Counting the equivalent orientations of a two-dimensional film on a crystal surface

When a two-dimensional semiconductor nucleates at many places on a crystal, islands of different orientation can have the same interface energy because the surface maps one onto another. Their number follows from two finite groups:

N = |G| / |H|

Here G is the point group of the substrate surface, and H is the subgroup of G that also leaves the oriented film unchanged. The bars denote the number of operations in a group, its order. The identity counts as one operation.

1. Premises and conventions

The surface lies in the xy plane, and the film lies above it. Every operation used below acts in the plane and keeps heights fixed.

(a) The substrate S is periodic in the plane. For each operation g in its point group G there is a shift τ such that the map A(r) = g r + τ carries S onto itself. G is finite and contains rotations and possibly mirrors.

(b) The interface energy per area, e(film, S), depends on the relative arrangement of the atoms. It keeps its value when one rotation, mirror or shift moves film and substrate together.

(c) An orientation X is a film pattern without regard to its lateral position. Two patterns that differ by a shift count as the same orientation. The energy of an orientation is the lowest value over all shifts t, which is taken to exist:

E(X) = min over t of e(X + t, S)

(d) The mirror image of the film can also be reached by turning the film in the plane. Each image gX is then an orientation of the same film. Section 4 shows that MoS₂ meets this premise.

2. Substrate operations preserve the energy

Take g in G with its map A. Premise (b) gives

e(A(X + t), A(S)) = e(X + t, S)

Since A(S) = S by premise (a),

e(A(X + t), S) = e(X + t, S)

The moved film is A(X + t) = gX + (g t + τ). It has orientation gX and shift t′ = g t + τ. As t runs over the plane, t′ runs over the whole plane once, because g has an inverse. The minimum over t′ for gX therefore equals the minimum over t for X:

E(gX) = E(X) for every g in G

The orientations gX form the symmetry-equivalent set of X. The task is to count its distinct members.

3. Counting distinct orientations

Let H contain the operations h in G with hX = X. The identity belongs to H. If h and k belong to H, then (hk)X = h(kX) = X. Applying h⁻¹ to hX = X gives h⁻¹X = X. So H is a subgroup.

Two operations g and g′ give the same orientation when gX = g′X. Applying g⁻¹ to both sides turns this into X = g⁻¹g′X. Hence g⁻¹g′ is some h in H, and g′ = gh. Conversely, each g′ = gh gives g′X = g(hX) = gX.

The operations that produce the orientation gX are therefore the products gh, with h running through H. Different h give different products, since gh = gk implies h = k. Each distinct orientation is thus produced by |H| operations. Every operation of G produces one orientation, so N sets of |H| operations make up G:

|G| = N |H|, and so N = |G| / |H|

This counts the orientations whose equal energy is required by symmetry. An orientation Y outside the set may have the same energy for another reason. By section 2, its whole symmetry-equivalent set then has that energy too. The total number of orientations at one energy is therefore at least N.

4. The groups for MoS₂ on graphene

Model the graphene surface as a flat honeycomb net of like atoms, with nothing beneath it that lowers its symmetry. Put the origin at the centre of a hexagon and the x axis along a bond direction. G then contains 12 operations:

• six rotations by kπ/3, with k = 0 to 5
• six mirrors whose lines make angles jπ/6 with the x axis, with j = 0 to 5

Model the film as one layer of 2H MoS₂. Seen from above, it is a honeycomb net with Mo on one set of sites and a vertical pair of S atoms on the other. From each Mo, three arrows of equal length point to the neighbouring S sites, at angles φ, φ + 2π/3 and φ + 4π/3. Differences between the arrows generate the film lattice, and the arrows themselves place S relative to Mo. At fixed arrow length, the angle φ therefore specifies the orientation, and φ and φ + 2π/3 mean the same orientation.

The substrate operations act on this angle as follows:

rotation by kπ/3: φ → φ + kπ/3
mirror line at jπ/6: φ → jπ/3 − φ

The second rule holds because reflection in a line at angle β sends a direction φ to 2β − φ. The mirrored film again has three arrows 2π/3 apart, so it is a turned copy of the original. This confirms premise (d).

Now find H. A rotation leaves the film unchanged when kπ/3 is a multiple of 2π/3. This holds for k = 0, 2 and 4, which gives three rotations at any φ.

A mirror leaves the film unchanged when jπ/3 − 2φ is a multiple of 2π/3. This requires φ to be a multiple of π/6. If φ = mπ/6 with integer m, the condition is that j − m is even, which three of the six values of j satisfy. For any other φ, no mirror qualifies.

Orientation of film | order of H | N
φ a multiple of π/6 | 6 | 2
any other φ | 3 | 4

As an example of the second line, take an assumed tilt φ of 7.5°. The four equivalent angles are 7.5°, 52.5°, 67.5° and 112.5°.

Applying the 12 substrate operations to a film at any angle φ gives the equivalent angles plotted here against φ, with angles that differ by 120° meaning the same orientation. Between the multiples of 30° there are four separate lines, so N = 4. At φ = 30° the lines cross in pairs, and at both ends of the plot two lines meet while the other two lie 120° apart, which leaves N = 2.

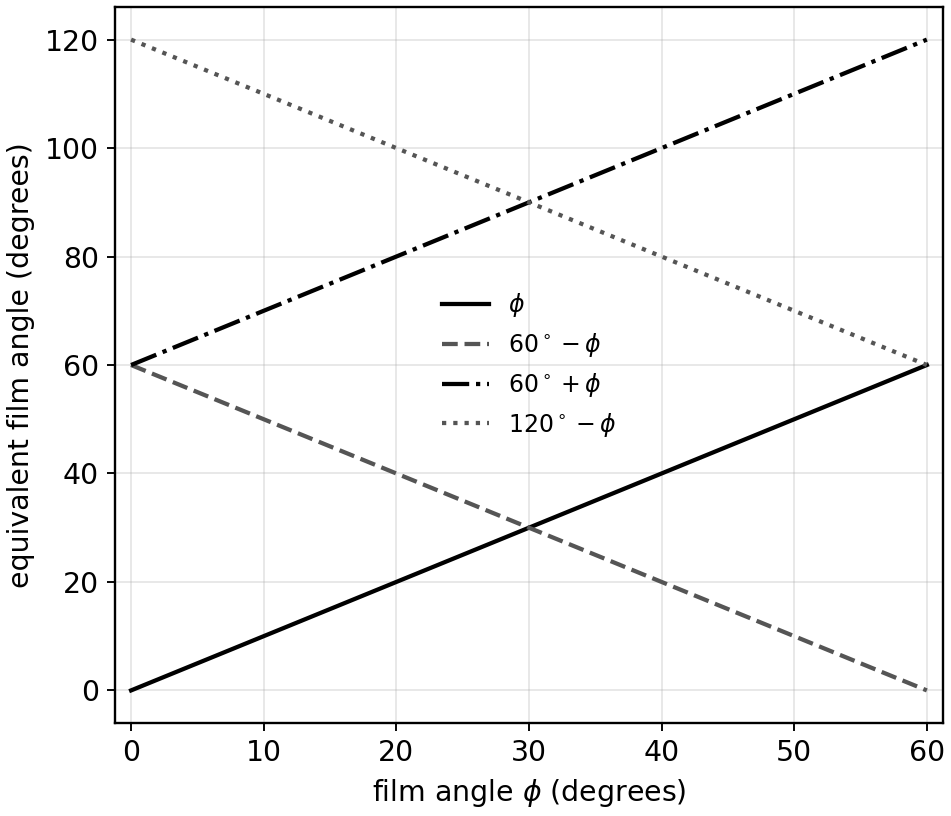

5. What it takes to obtain a single orientation

N = 1 requires |H| = |G|, so every operation of the substrate must also be an operation of the oriented film. Two changes to the surface show how to use this condition.

First, let the substrate keep the three rotations by multiples of 2π/3 and the three mirror lines at multiples of π/3. For φ = 0 all six operations leave the film unchanged, so N = 6/6 = 1. The orientation φ = π/3 also has N = 1. Symmetry no longer requires these two orientations to have equal energy.

Second, let parallel steps descend in one direction, and let the mirror whose line points downhill be the one operation left besides the identity. G then has order 2, and the step direction decides the result:

• Steps along y, downhill along x. The mirror sends φ to −φ. It leaves φ = 0 unchanged, and it also leaves φ = π/3 unchanged because −π/3 and π/3 differ by 2π/3. Each orientation has N = 1, and their energies may differ.

• Steps along x, downhill along y. The mirror sends φ to π − φ, so φ = 0 becomes π, which is the same orientation as π/3. H contains the identity alone, and N = 2/1 = 2. These steps leave the two orientations equal in energy.

With the chosen axes, y is parallel to a shortest lattice vector of the honeycomb net and x is parallel to a bond. Lower surface symmetry is therefore not sufficient by itself: the operation that links the two orientations must be removed.

6. Numerical illustration: aligned MoS₂ on graphene

Let the lattice vectors of the film be parallel to those of the flat, sixfold-symmetric graphene surface. With the axes of section 4, this means φ = 0 or φ = π/3. Start from φ = 0.

The substrate group has order |G| = 12. The operations that also preserve the film are the rotations by 0, 2π/3 and 4π/3 and the mirrors with lines at 0, π/3 and 2π/3. Hence |H| = 6 and

N = 12/6 = 2

The two orientations are φ = 0 and φ = π/3, a relative turn of 60°.

To see that they are different atomic patterns, give the model layer the in-plane lattice constant of bulk 2H MoS₂, a = 3.16 Å (compiled value, arXiv:1605.07067). Two arrows of length b enclose the angle 2π/3, so their tips are √3 b apart. This distance is the lattice constant, and therefore b = a/√3 = 1.82 Å. With Mo at the origin, the neighbouring S sites have these in-plane coordinates (x, y) in Å:

φ = 0:
(1.82, 0)
(−0.912, 1.58)
(−0.912, −1.58)

φ = π/3:
(−1.82, 0)
(0.912, 1.58)
(0.912, −1.58)

The second set is the first with both coordinates reversed in sign. The film lattice is the same in both cases, because reversing every lattice vector gives the same lattice. The S sites relative to Mo differ, so aligned lattice vectors do not establish a single orientation.

If islands choose independently between the two orientations with equal probability, two given islands match with probability 2 × (1/2)² = 1/2. They are then mismatched with probability 1/2, although every island is aligned with the graphene lattice.